# Self-convergent threshold from electron-hole balance

**Conventions for all problems.** Voltages are measured from the source, which is grounded during both convergence and read. The floating gate carries the net charge $Q$ and couples to control gate, drain, source and body through constant capacitances $C_{CG}$, $C_D$, $C_S$, $C_B$ with sum $C_T$. Contact potential differences are set to zero. The coupling ratios are $a=C_{CG}/C_T$, $a_D=C_D/C_T$ and $a_B=C_B/C_T$.

During the convergence pulse the terminals are held at $V_{CG}$, $V_D$, $V_B$. During read the drain is at $V_R$ and the body at $V_{BR}$, and the charge $Q$ does not change. The floating-gate threshold $V_{TF}$ is the floating-gate potential at which the channel carries the chosen read current under these read biases. The cell threshold $V_T$ is the control-gate voltage that brings the floating gate to $V_{TF}$.

The electron and hole injection currents $I_e$ and $I_h$ are positive magnitudes. Electrons arriving on the floating gate lower $Q$; holes arriving there raise it.

## Problem 1. Floating-gate potential and threshold

(a) Express $V_{FG}$ through the terminal voltages and $Q$.

(b) Find the threshold $V_T$ that belongs to a charge $Q$, and the charge needed to change it by $\Delta V_T$.

(c) Eliminate $Q$ to connect the floating-gate potential during the pulse with the threshold that a read would give if the pulse stopped at that instant.

### Solution

(a) The charge on the floating gate is the sum of the charges on its four capacitors:

$$Q=C_{CG}(V_{FG}-V_{CG})+C_D(V_{FG}-V_D)+C_S V_{FG}+C_B(V_{FG}-V_B).$$

Collecting the terms in $V_{FG}$ and dividing by $C_T$ gives

$$V_{FG}=aV_{CG}+a_DV_D+a_BV_B+\frac{Q}{C_T}.\tag{1}$$

(b) At threshold under read biases, equation (1) becomes

$$V_{TF}=aV_T+a_DV_R+a_BV_{BR}+\frac{Q}{C_T}.\tag{2}$$

Therefore

$$V_T=\frac{1}{a}\left(V_{TF}-a_DV_R-a_BV_{BR}-\frac{Q}{C_T}\right).$$

At fixed read biases, $V_{TF}$ is fixed, so a threshold change requires

$$\Delta Q=-aC_T\,\Delta V_T.\tag{3}$$

A rise of the threshold means that net negative charge has been added.

(c) The same $Q$ stands in (1) and (2). Subtracting (2) from (1) removes it:

$$V_{FG}=V_{TF}+a(V_{CG}-V_T)+a_D(V_D-V_R)+a_B(V_B-V_{BR}).\tag{4}$$

At fixed biases a higher threshold corresponds to a lower floating-gate potential during the pulse, with slope $-a$.

## Problem 2. When a current balance attracts the cell

At fixed drain and body bias, let $I_e$ and $I_h$ be continuously differentiable functions of $V_{FG}$, and let $N(V_{FG})=I_e-I_h$. Suppose that $N(V^*)=0$.

(a) Write the equation of motion of $V_{FG}$ and find the condition for small deviations from $V^*$ to decay exponentially.

(b) Show that every start in an interval around $V^*$ converges to $V^*$ if $N$ has the sign of $V_{FG}-V^*$ throughout that interval.

(c) Apply the criterion to the model $N=k(V_{FG}-V_1)(V_2-V_{FG})$ with $k>0$ and $V_1<V_2$.

### Solution

(a) Holes add charge at the rate $I_h$ and electrons remove it at the rate $I_e$, so $dQ/dt=I_h-I_e$. The terminal voltages are constant, and (1) gives

$$C_T\frac{dV_{FG}}{dt}=-N(V_{FG}).\tag{5}$$

Put $V_{FG}=V^*+x$ and expand to first order in $x$:

$$\frac{dx}{dt}=-\frac{G}{C_T}x,\qquad G=\left.\frac{d(I_e-I_h)}{dV_{FG}}\right|_{V^*}.$$

The solution is $x(t)=x(0)\,e^{-Gt/C_T}$. Small deviations decay exponentially if and only if

$$\left.\frac{d(I_e-I_h)}{dV_{FG}}\right|_{V^*}>0,\qquad \tau=\frac{C_T}{G}.\tag{6}$$

For $G<0$ they grow. For $G=0$ the first-order term vanishes, and higher terms decide.

The sign has a direct reading. If the floating gate is too positive, electron injection must exceed hole injection, so that the added negative charge pulls the potential down.

(b) Above $V^*$, $N>0$ and $V_{FG}$ falls; below $V^*$, $N<0$ and it rises. Since $N$ is continuously differentiable, solutions of (5) are unique, and a moving solution cannot cross the constant solution $V_{FG}=V^*$. The potential is therefore monotonic and bounded by $V^*$, so it has a limit. At that limit $N$ must vanish, since otherwise the potential would continue to move at a nonzero rate. The sole zero of $N$ in the interval is $V^*$, which is therefore the limit.

(c) Differentiation gives $dN/dV_{FG}=k(V_1+V_2-2V_{FG})$. Its values at the two balances are

$$N'(V_1)=k(V_2-V_1)>0,\qquad N'(V_2)=-k(V_2-V_1)<0.$$

The balance at $V_1$ is stable and the one at $V_2$ is unstable. For $V_{FG}<V_2$, $N$ has the sign of $V_{FG}-V_1$, so every such start converges to $V_1$. A start above $V_2$ has $N<0$ and moves away to higher potential. Current cancellation alone therefore does not establish convergence.

## Problem 3. The converged threshold

The floating gate has converged to a stable balance $V^*$.

(a) Find the threshold $V_T^*$ measured afterwards.

(b) How does $V_T^*$ respond to the control-gate voltage and to the body bias of the pulse?

(c) For the two-balance model of Problem 2(c), which initial thresholds converge?

### Solution

(a) Set $V_{FG}=V^*$ in (4) and solve for the threshold:

$$\boxed{V_T^*=V_{CG}+\frac{V_{TF}-V^*+a_D(V_D-V_R)+a_B(V_B-V_{BR})}{a}}\tag{7}$$

The initial charge has dropped out. Two cells with the same parameters and different charges reach the same threshold if both start in the region that converges to $V^*$.

If the body has the same bias in the pulse and in the read, the last term vanishes and

$$V_T^*=V_{CG}+\frac{V_{TF}-V^*+a_D(V_D-V_R)}{a}.$$

With a substrate bias applied during the pulse and removed for the read, the full expression (7) is required.

(b) The injection currents were taken as functions of $V_{FG}$ at fixed drain and body bias, so $V^*$ does not depend on $V_{CG}$. Hence

$$\frac{\partial V_T^*}{\partial V_{CG}}=1.$$

The control gate moves the converged threshold volt for volt, whatever the value of $a$. The body bias acts both through its coupling and through the balance potential:

$$\frac{\partial V_T^*}{\partial V_B}=\frac{1}{a}\left(a_B-\frac{\partial V^*}{\partial V_B}\right).$$

Here the read biases are fixed, and with them $V_{TF}$.

(c) The converging starts satisfy $V_{FG}<V_2$. By (4) this means

$$V_T>V_{CG}+\frac{V_{TF}-V_2+a_D(V_D-V_R)+a_B(V_B-V_{BR})}{a}.$$

A cell whose threshold lies below this limit starts beyond the unstable balance, and its threshold falls further.

## Problem 4. How substrate bias shifts the balance

Consider a model cell with the injection currents

$$I_e=g_eI_0\,e^{(V_{FG}-V_0)/u},\qquad I_h=g_hI_0\,e^{-(V_{FG}-V_0)/u},$$

where $I_0>0$ and $u>0$. The positive factors $g_e$ and $g_h$ describe the effect of the body bias at fixed $V_{FG}$ and $V_D$. They do not depend on $V_{FG}$, and both equal 1 at $V_B=0$.

(a) Find the balance potential and the current of each carrier type at balance.

(b) Write the net current about the new balance and test its stability.

(c) With the body grounded during read, find the change of $V_T^*$ caused by a negative body bias in the pulse. When does the threshold rise?

### Solution

(a) Equating the currents gives $e^{2(V^*-V_0)/u}=g_h/g_e$, so

$$V^*=V_0-\frac{u}{2}\ln\frac{g_e}{g_h}.\tag{8}$$

Multiplying the two currents eliminates $V_{FG}$: $I_eI_h=g_eg_hI_0^2$. At balance the currents are equal, and each has the magnitude

$$I^*=I_0\sqrt{g_eg_h}.$$

If the body bias enhances electron injection more than hole injection, the balance moves to a lower floating-gate potential.

(b) Referred to $V^*$, the currents are $I_e=I^*e^{(V_{FG}-V^*)/u}$ and $I_h=I^*e^{-(V_{FG}-V^*)/u}$. Their difference is

$$I_e-I_h=2I^*\sinh\frac{V_{FG}-V^*}{u}.\tag{9}$$

Its derivative at balance is $G=2I^*/u>0$, so the balance is stable. The hyperbolic sine has the sign of its argument for every real argument. By Problem 2(b), every initial charge converges in this model. The time constant from (6) is

$$\tau=\frac{C_Tu}{2I^*}=\frac{C_Tu}{2I_0\sqrt{g_eg_h}}.\tag{10}$$

(c) Insert (8) into (7) with $V_{BR}=0$, and subtract the value for $V_B=0$, where $V^*=V_0$:

$$\Delta V_T^*=\frac{1}{a}\left(\frac{u}{2}\ln\frac{g_e}{g_h}+a_BV_B\right).\tag{11}$$

For $V_B<0$ the coupling term lowers the threshold. The threshold rises if the shift of the balance outweighs that term:

$$\frac{g_e}{g_h}>e^{2a_B|V_B|/u}.\tag{12}$$

## Problem 5. The convergence transient

For the model of Problem 4, let $d(t)=V_T(t)-V_T^*$ be the remaining threshold error.

(a) Find $d(t)$ for an arbitrary initial error $d_0$.

(b) Find a pulse duration that brings $|d|$ below a tolerance $\delta$ for every initial charge.

### Solution

(a) Define $y=(V_{FG}-V^*)/u$. Equation (4), taken at time $t$ and at balance, gives $V_{FG}-V^*=-a\,d$, so $y=-a\,d/u$. Equations (5), (9) and (10) combine to

$$\frac{dy}{dt}=-\frac{2I^*}{C_Tu}\sinh y=-\frac{\sinh y}{\tau}.$$

For $y\neq0$,

$$\frac{d}{dt}\ln\left|\tanh\frac y2\right|=\frac{1}{\sinh y}\frac{dy}{dt}=-\frac1\tau.$$

Integration, with the sign of $y$ preserved, yields

$$\tanh\frac{a\,d(t)}{2u}=e^{-t/\tau}\tanh\frac{a\,d_0}{2u}.\tag{13}$$

Solved for the error, this is

$$d(t)=\frac{2u}{a}\,\operatorname{artanh}\left[e^{-t/\tau}\tanh\frac{a\,d_0}{2u}\right].$$

The case $d_0=0$ is included. For small errors both hyperbolic tangents may be replaced by their arguments to first order, which returns $d(t)=d_0e^{-t/\tau}$, in agreement with Problem 2.

(b) For $|d_0|>\delta$, equation (13) gives the time at which the error reaches $\delta$:

$$t=\tau\ln\frac{\tanh(a|d_0|/2u)}{\tanh(a\delta/2u)}.$$

The numerator is smaller than 1 for every finite $d_0$. The duration

$$t_\delta=\tau\ln\coth\frac{a\delta}{2u}\tag{14}$$

therefore suffices for every initial charge. Cells that start within the tolerance remain there, because $|d|$ does not increase.

## Problem 6. Substrate-biased convergence of three cells

Three identical model cells differ in their stored charge alone. A convergence pulse of 2 ms is applied with $V_{CG}$ = 1 V, $V_D$ = 4 V and $V_B$ = −1 V. The read uses $V_R$ = 1 V with the body grounded. The initial thresholds are −1 V, 0.5 V and 2.5 V.

The cell parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Gate coupling $a$ | 0.55 |
| Drain coupling $a_D$ | 0.1 |
| Body coupling $a_B$ | 0.2 |
| Total capacitance $C_T$ | 1 fF |
| Floating-gate threshold $V_{TF}$ under read biases | 1.2 V |
| Balance potential $V_0$ at zero body bias | 1.4 V |
| Exponential slope $u$ | 0.15 V |
| Current $I_0$ | 10 fA |
| Electron factor $g_e$ at the applied body bias | 100 |
| Hole factor $g_h$ at the applied body bias | 2 |

(a) Find the shifted balance potential and the converged threshold.

(b) Separate the two effects of the substrate bias on the threshold.

(c) Is the pulse long enough for a tolerance of 20 mV? Find the three final thresholds.

(d) How many net electrons does the lowest cell receive during the pulse?

(e) Which control-gate voltage would make the converged threshold 1.5 V?

### Solution

(a) Equation (8) gives $V^*$ = 1.1066 V, below the unbiased balance potential. With $V_{BR}=0$, equation (7) reads

$$V_T^*=V_{CG}+\frac{V_{TF}-V^*+a_D(V_D-V_R)+a_BV_B}{a}.$$

The drain term $a_D(V_D-V_R)$ is 0.30 V and the body term $a_BV_B$ is -0.20 V. The result is $V_T^*$ = 1.352 V.

(b) Without substrate bias the same cell would converge to 1.18 V. The two terms of (11) are:

- shift of the balance potential: 0.53 V;
- capacitive coupling of the body: -0.36 V.

Their sum is 0.17 V, so the substrate bias raises the converged threshold. Condition (12) confirms the sign: the ratio $g_e/g_h$ is 50, while the limit is 14.4. Leaving out the body term in (7) would make the predicted threshold too high by 0.36 V.

(c) Equation (10) gives $\tau$ = 0.530 ms. For the required tolerance, (14) gives $t_\delta$ = 1.75 ms, which is shorter than the pulse. The pulse is long enough for any initial charge in this model.

The initial floating-gate potentials follow from $V_{FG}=V^*-a\,d_0$, and the final thresholds from (13):

| Initial $V_T$ (V) | Initial $V_{FG}$ in the pulse (V) | Final $V_T$ (V) |
|---|---|---|
| −1 | 2.400 | 1.3391 |
| 0.5 | 1.575 | 1.3401 |
| 2.5 | 0.475 | 1.3638 |

The first two cells start above $V^*$ and gain net electrons, so their thresholds rise. The third starts below $V^*$ and gains net holes, so its threshold falls. The spread shrinks from 3.5 V to 24.7 mV.

The pulse duration $t$ is varied on a logarithmic axis up to the applied 2 ms, and the threshold from (13) is plotted for the three cells, with $V_{CG}$ = 1 V, $V_D$ = 4 V, $V_B$ = −1 V and the cell parameters of the table held fixed. The farther a cell starts from $V_T^*$, the earlier its threshold begins to move, and all three curves close in on the same value.

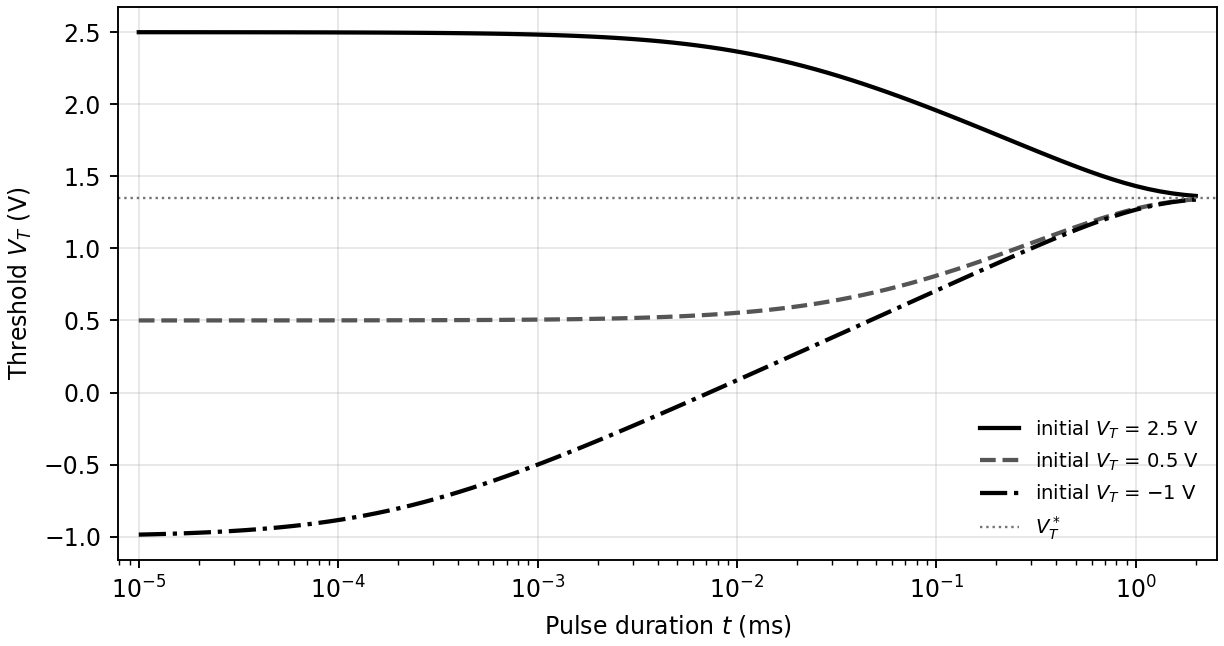

(d) By (3), the net number of electrons added is $aC_T\,\Delta V_T/e$, where $e$ is the elementary charge and $\Delta V_T$ the threshold rise during the pulse. For the lowest cell this is 8030.

(e) The converged threshold follows the control gate with slope 1 at fixed drain and body bias. The required voltage is

$$V_{CG}'=V_{CG}+(V_{T,\text{target}}-V_T^*),$$

which is 1.148 V. The balance potential and the time constant remain unchanged, because the injection currents depend on the control gate through $V_{FG}$ alone.